A circular copper pad of radius a, pressing with uniform pressure p on two thick bonded halves, starts to open the surrounding dielectric bond at

p_c = √[π E G_c / (4(1 − ν²) a)].

Here E is Young's modulus of the halves, ν their Poisson ratio and G_c the separation energy of the bond.

**1. On what the formula assumes**

Take cylindrical coordinates (r, z), with the bond plane at z = 0 and the axis through the centre of the pad. Tensile stress counts as positive, and a pressure is positive when it compresses. The result holds under four premises.

(a) Each half is a homogeneous, isotropic, linear elastic half-space. Both have the same E and ν, with E > 0 and −1 < ν < 1/2. Strains are small, loading is quasi-static, and there is no body force, residual stress or remote load.

(b) The pad is represented by the load it exerts: a uniform pressure p on each half over the disc r < a, with no shear traction. The elastic constants of the copper do not enter. The pad is isolated, so no other pad loads the halves.

(c) The bond is intact for r > b, where b ≥ a. Any opened ring a < r < b is free of traction. The starting state is b = a.

(d) The edge r = b advances as a circle when the mechanical energy released per unit of newly opened area reaches a constant G_c. This is Griffith's criterion. The area is counted once, in the bond plane, and the separation is taken to occur at the edge itself, in a zone of zero width.

**2. On why a pad counts as a crack**

On the disc r < b the tractions are prescribed and nothing ties the displacements of the two faces together. Outside the disc the halves are joined. These are the boundary conditions of a penny-shaped crack loaded from within, even though copper fills the space between the faces.

Geometry and load are symmetric under z → −z, so the axial displacement u_z and the shear stress σ_rz are odd in z. Both are continuous across the intact bond and therefore vanish there. It is thus enough to solve for the upper half. Write w(r) = u_z(r, 0) for its surface displacement and P(r) = −σ_zz(r, 0) for its surface pressure. The conditions are

σ_rz(r, 0) = 0 for all r,
P = p for r < a, and P = 0 for a < r < b,
w = 0 for r > b.  (1)

The gap between the faces is 2w. The radii a and b are kept distinct because the energy release is a derivative with respect to b for a pad of fixed size.

**3. On where the factor 1 − ν² comes from**

With the shear modulus μ = E/[2(1 + ν)] and the dilatation Δ = ∇·u, equilibrium is Navier's equation, (1 − 2ν)∇²u + ∇Δ = 0. For a wavenumber k > 0 and an amplitude q, consider the field

u_r = q (kz − 1 + 2ν) J₁(kr) e^(−kz) / (2μk),
u_z = q (kz + 2 − 2ν) J₀(kr) e^(−kz) / (2μk),  (2)

where J₀ and J₁ are Bessel functions. The rules J₀′(x) = −J₁(x) and [xJ₁(x)]′ = xJ₀(x) give

Δ = −(1 − 2ν)(q/μ) J₀(kr) e^(−kz).

The radial and axial components of ∇²u are −(qk/μ)e^(−kz) times J₁(kr) and J₀(kr), respectively. Those of ∇Δ are the same expressions multiplied by −(1 − 2ν), so Navier's equation is satisfied. Hooke's law then gives

σ_zz = 2μ[νΔ/(1 − 2ν) + ∂u_z/∂z] = −q (1 + kz) J₀(kr) e^(−kz),
σ_rz = μ(∂u_r/∂z + ∂u_z/∂r) = −q kz J₁(kr) e^(−kz).

At z = 0 the shear vanishes, the pressure is qJ₀(kr), and the displacement is (1 − ν)qJ₀(kr)/(μk). Since (1 − ν)/μ = 2(1 − ν²)/E,

P = qJ₀(kr) produces w = 2qJ₀(kr)/(E′k), with E′ = E/(1 − ν²).  (3)

The two elastic constants enter the relation between P and w through the single combination E′. No assumption of plane strain was needed to obtain it.

**4. On meeting two different conditions on one plane**

Superpose the fields (2) with amplitudes q = kA(k)dk. The surface stays free of shear, and (3) gives

P(r) = ∫₀^∞ k A(k) J₀(kr) dk,
w(r) = (2/E′) ∫₀^∞ A(k) J₀(kr) dk,  (4)

both read as limits from z > 0. To evaluate them, use the Laplace transform ∫₀^∞ e^(−ηk) J₀(kr) dk = 1/√(η² + r²), valid for Re η > 0. Put η = z − it with t > 0 and let z → 0. The real and imaginary parts are

∫₀^∞ cos(kt) J₀(kr) dk = 1/√(r² − t²) for t < r, and 0 for t > r,
∫₀^∞ sin(kt) J₀(kr) dk = 1/√(t² − r²) for t > r, and 0 for t < r.  (5)

The second line shows that a sine with t ≤ b displaces no surface point beyond r = b. We therefore build A from such sines,

A(k) = ∫₀^b g(t) sin(kt) dt,

with a continuous function g that has g(0) = 0. The condition w = 0 on the intact bond then holds by construction, and inside the edge

w(r) = (2/E′) ∫_r^b g(t) dt/√(t² − r²).  (6)

Integration by parts gives kA(k) = −g(b)cos(kb) + ∫₀^b g′(t)cos(kt) dt. Inserting this in (4) and using the first line of (5),

P(r) = ∫₀^r g′(t) dt/√(r² − t²) for r < b,  (7)

P(r) = ∫₀^b g′(t) dt/√(r² − t²) − g(b)/√(r² − b²) for r > b.  (8)

**5. On finding g**

Equation (7) is an Abel equation for g′, since P is known for r < b. Multiply it by r/√(y² − r²), integrate over r from 0 to y ≤ b, and exchange the order of integration. The inner integral is

∫_t^y r dr/√[(y² − r²)(r² − t²)] = π/2,  (9)

because the substitution r² = t²cos²θ + y²sin²θ turns it into ∫dθ from 0 to π/2. What remains is π/2 times the integral of g′, which is (π/2)g(y). Renaming y as t,

g(t) = (2/π) ∫₀^t r P(r) dr/√(t² − r²).  (10)

For the load in (1) this gives

g(t) = (2p/π) t for t ≤ a,
g(t) = (2p/π)[t − √(t² − a²)] for a < t ≤ b.  (11)

Substitution in (7) confirms the solution. The term proportional to t yields P = p, and by (9) the square-root term subtracts p wherever r > a.

Two properties of (11) matter below. The function g is positive for t > 0, so by (6) the faces do not overlap anywhere inside the edge. Also, g does not contain b: moving the edge changes the upper limit in (6) and leaves the integrand as it was.

**6. On the state before the bond opens**

Set b = a. Equations (6) and (11) give an elliptical profile,

w(r) = [4p/(πE′)] √(a² − r²),  (12)

so the gap at the centre is δ = 2w(0) = 8pa/(πE′). Equation (8) gives the stress on the intact bond,

σ_zz(r, 0) = (2p/π)[a/√(r² − a²) − arcsin(a/r)].  (13)

With sin θ = a/r the bracket is tan θ − θ, which is positive, so the whole bond is in tension. An antiderivative of 2πrσ_zz is 2p[a√(r² − a²) − r² arcsin(a/r)]. It equals −πa²p at r = a and tends to zero at infinity. The bond therefore carries a total tension πa²p, which balances the force of the pad.

The stress (13) diverges at the rim for any p > 0. A criterion that compared the peak stress with a finite strength would give a zero threshold in this model, whereas premise (d) uses the energy, which is finite.

**7. On the energy and its sign**

By Clapeyron's theorem, a linear elastic body in equilibrium stores half the product of its surface loads and their displacements. Each half thus stores ½∫Pw 2πr dr, and the intact bond contributes nothing because w = 0 there. For both halves together, insert (6) and exchange the order of integration:

U = 2π ∫₀^b P w r dr = (4π/E′) ∫₀^b g(t) [∫₀^t r P dr/√(t² − r²)] dt.

By (10) the square bracket is (π/2)g(t), so

U = (2π²/E′) ∫₀^b g(t)² dt.  (14)

For b = a this is U = 8p²a³/(3E′).

The stored energy increases as the edge advances at fixed p, so the energy for separation has to come from the work of the pad. Let V = 2∫₀^a w 2πr dr be the volume opened over the pad. The first expression for U shows that pV = 2U. The potential energy of the halves and the load is then

Π = U − pV = −U.

Of the work p dV done during an advance, one half is stored and the other half is released to the edge.

**8. On the threshold itself**

The opened area is S = πb², so dS = 2πb db. Since g does not contain b, the derivative of (14) is its integrand at the upper limit. The energy release rate is

G = −dΠ/dS = [1/(2πb)] dU/db = π g(b)²/(E′b).  (15)

At the start, b = a and g(a) = 2pa/π, which gives

G = 4p²a/(πE′).  (16)

Setting G = G_c and restoring E′ = E/(1 − ν²) yields the result:

**p_c = √[π E G_c / (4(1 − ν²) a)].**  (17)

The threshold pressure varies as 1/√a, so a pad of one quarter the radius needs twice the pressure. The central gap at the threshold is δ_c = 4√[G_c a/(πE′)].

By premise (d), G_c pays for both new faces. If each has surface energy γ and nothing else is dissipated, G_c = 2γ and (17) becomes p_c = √[πEγ/(2(1 − ν²)a)].

**9. On the stress intensity factor**

Define K by σ_zz → K/√(2πx) at a small distance x = r − b ahead of the edge. The last term of (8) tends to g(b)/√(2bx) in magnitude, so K = g(b)√(π/b). Comparison with (15) gives G = K²/E′, which is Irwin's relation. For b = a,

K = 2p√(a/π),

and the condition K = √(E′G_c) reproduces (17).

**10. On a pad that imposes a volume**

Suppose that the pad fixes V while its pressure stays uniform. Linearity gives V = C(b)p, with a compliance C, and U = Cp²/2 = V²/(2C). At fixed p, Π = −Cp²/2 and G = (p²/2) dC/dS. At fixed V the pad does no work, and

G = −dU/dS = [V²/(2C²)] dC/dS = (p²/2) dC/dS.

The two rates agree at the same pressure, so (17) is the threshold under either kind of loading.

**11. On what happens above the threshold**

Let s = b/a. Insert the second line of (11) in (15), and use s − √(s² − 1) = 1/[s + √(s² − 1)]:

G = [4p²a/(πE′)] / (s [s + √(s² − 1)]²).

At fixed p this decreases as s grows. The edge therefore stops where G has fallen to G_c, that is, where

p/p_c = √s [s + √(s² − 1)].  (18)

The right side rises monotonically from 1 without bound, so each p > p_c corresponds to one finite opened ring. Thus p_c marks the onset of stable opening.

If the pressure instead followed the edge and covered the whole disc r < b, the first line of (11) would hold up to b and give G = 4p²b/(πE′). The threshold would be the same, because g is continuous at t = a. But G would then increase with b, and the crack would keep growing at fixed pressure. The stability in (18) comes from premises (b) and (c), which confine the load to the pad.

**12. A numerical illustration**

Take a pad of radius a = 200 nm from a layout of pitch L = 800 nm, and treat it as isolated according to premise (b). For a model dielectric, assume E = 70 GPa, ν = 0.2 and G_c = 1 J/m². The following values belong to this model.

The effective modulus is E′ = 72.9 GPa, and (17) gives

p_c = 535 MPa.

At this pressure the pad pushes on each half with a force πa²p_c = 6.72 × 10⁻⁵ N, and the central gap is δ_c = 3.74 nm. One pitch from the axis, the single-pad stress (13) is 0.351 % of the pad pressure, or 1.88 MPa.

At twice the threshold, p = 1070 MPa, equation (18) gives s = 1.19. The edge then rests at b = 238 nm, inside half the pitch, and the dielectric bond is open over a ring 38 nm wide around the pad.

The steep fall of G just outside the rim is what keeps this ring narrow. The curves show G against s = b/a at fixed pressure, for a = 200 nm and E′ = 72.9 GPa: with the load confined to the pad, the edge stops where its curve meets G_c, at s = 1 for p_c and at s = 1.19 for 2p_c. If the pressure p_c instead covered the whole disc r < b, G would rise from the same threshold and the edge would not stop.

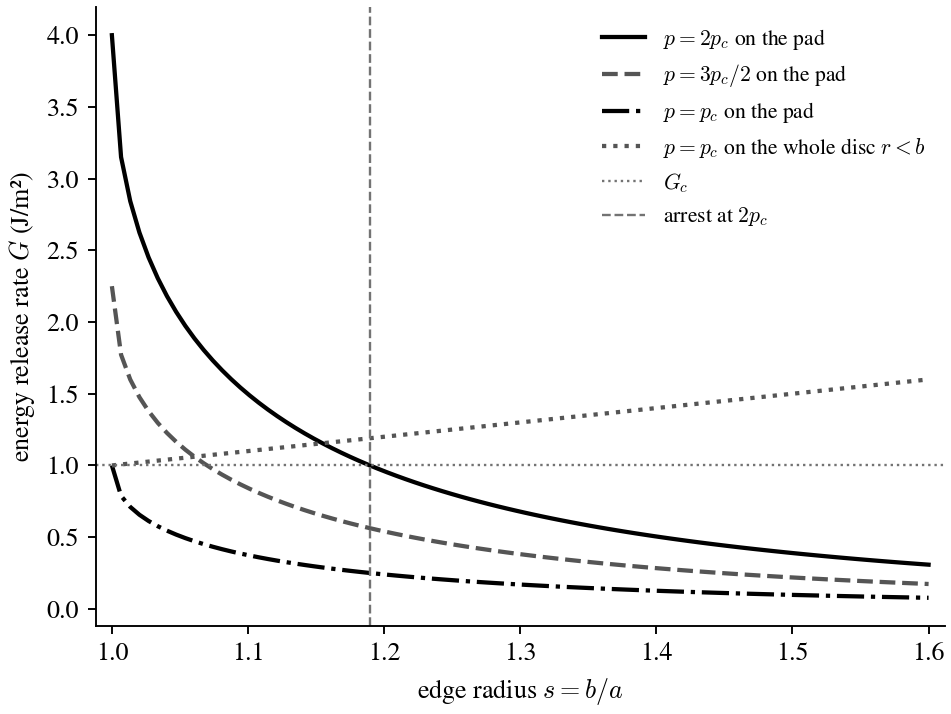

